# Two short ways to count neutral donors

A donor in a crystal with six equivalent conduction-band valleys has six 1s states, apart from spin. The donor's core splits them into a deep singlet $A_1$, a triplet and a doublet. To count the neutral donors in all the 1s states takes three energies. Two shorter counts need only one: keep the $A_1$ state alone, with binding energy $E_A = 57.1$ meV, or keep all six states and give each the unsplit binding energy $E_0 = 31.8$ meV. The figure compares them with the 1s count for a model donor with energies close to those in silicon, at $2\times10^{15}$ donors per cm³ and with no acceptors.

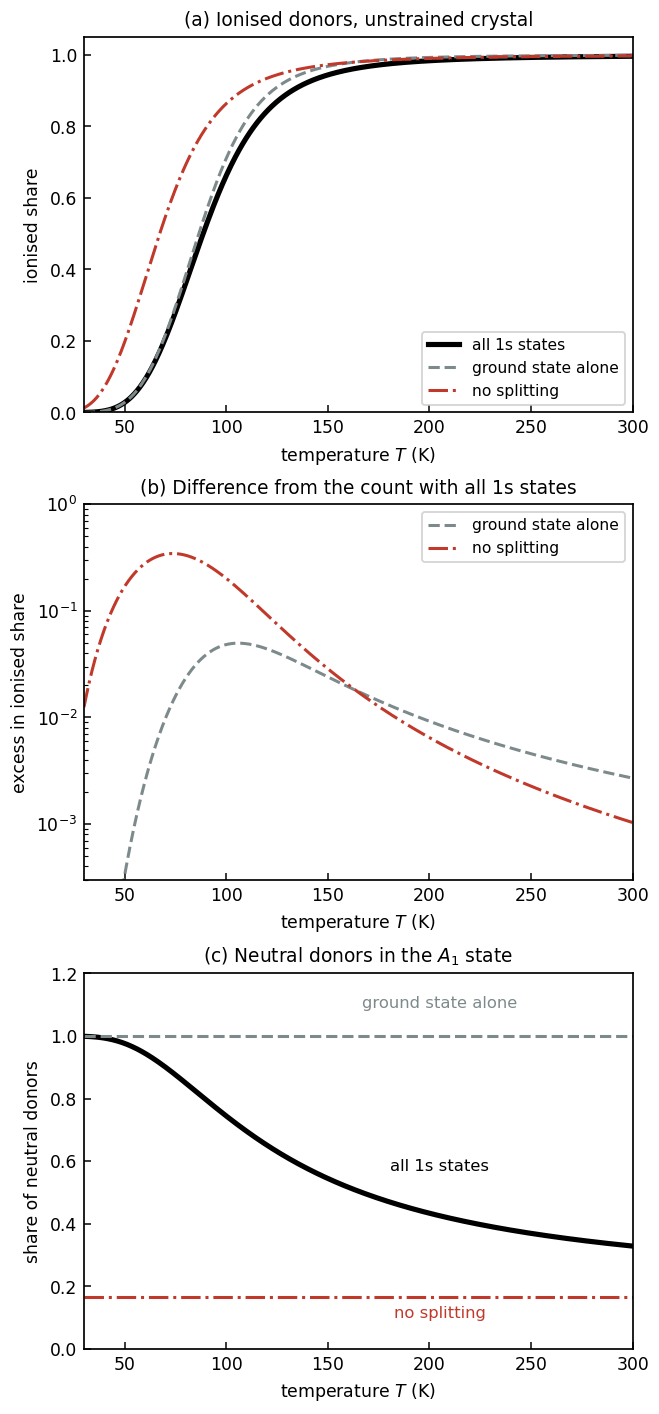

Both short counts ionise too many donors, so both curves in (b) are positive. Each leaves out some of the statistical weight of the 1s states: the first omits five of them, while the second has the right number but binds every one too weakly.

In the cold, depth matters most. Follow the black curve in (c) to its left end: nearly every neutral donor is in $A_1$, so the ground state alone is an excellent count. In (a) the grey dashed curve lies on the black one there, while the red curve has already risen well above it.

With warming, the number of states begins to count for more. Apart from a common spin factor, the weights in the two short counts are

$$e^{E_A/k_BT} \quad\text{and}\quad 6\,e^{E_0/k_BT},$$

where $k_B$ is Boltzmann's constant and $T$ the temperature. They are equal when

$$k_BT\,\ln 6 = E_A - E_0 = 25.3\ \text{meV}.$$

Read the temperature at which the curves in (b) cross and multiply it by $k_B\ln 6 = 0.154$ meV/K: the product returns this energy difference. The donor concentration has dropped out. Heavier doping would move the ionisation curves in (a), but the two short counts would still change places at the same temperature.

To the right of the crossing, the unsplit count is the better one, though both errors look negligible in (a). They are small because few donors are still neutral, and the neutral donors themselves may be badly miscounted. When ionisation is nearly complete, the neutral share is proportional to the statistical weight. The height $h$ of the black curve in (c) is then the fraction of the 1s donors that the ground-state count finds.

At 300 K the 1s count leaves a share of 0.0040 neutral, so the ground-state count should miss $0.0040\,(1-h)$. This gives just under 0.003, where the grey curve in (b) ends: most of the 1s donors are lost. The true loss is greater still, since the 2s and 2p states, left out of all three counts, together weigh about as much as the 1s set at 300 K. For absorption by bound electrons, the three 1s energies therefore earn their place around 100 K, where the higher states weigh little; at room temperature those states must be counted too.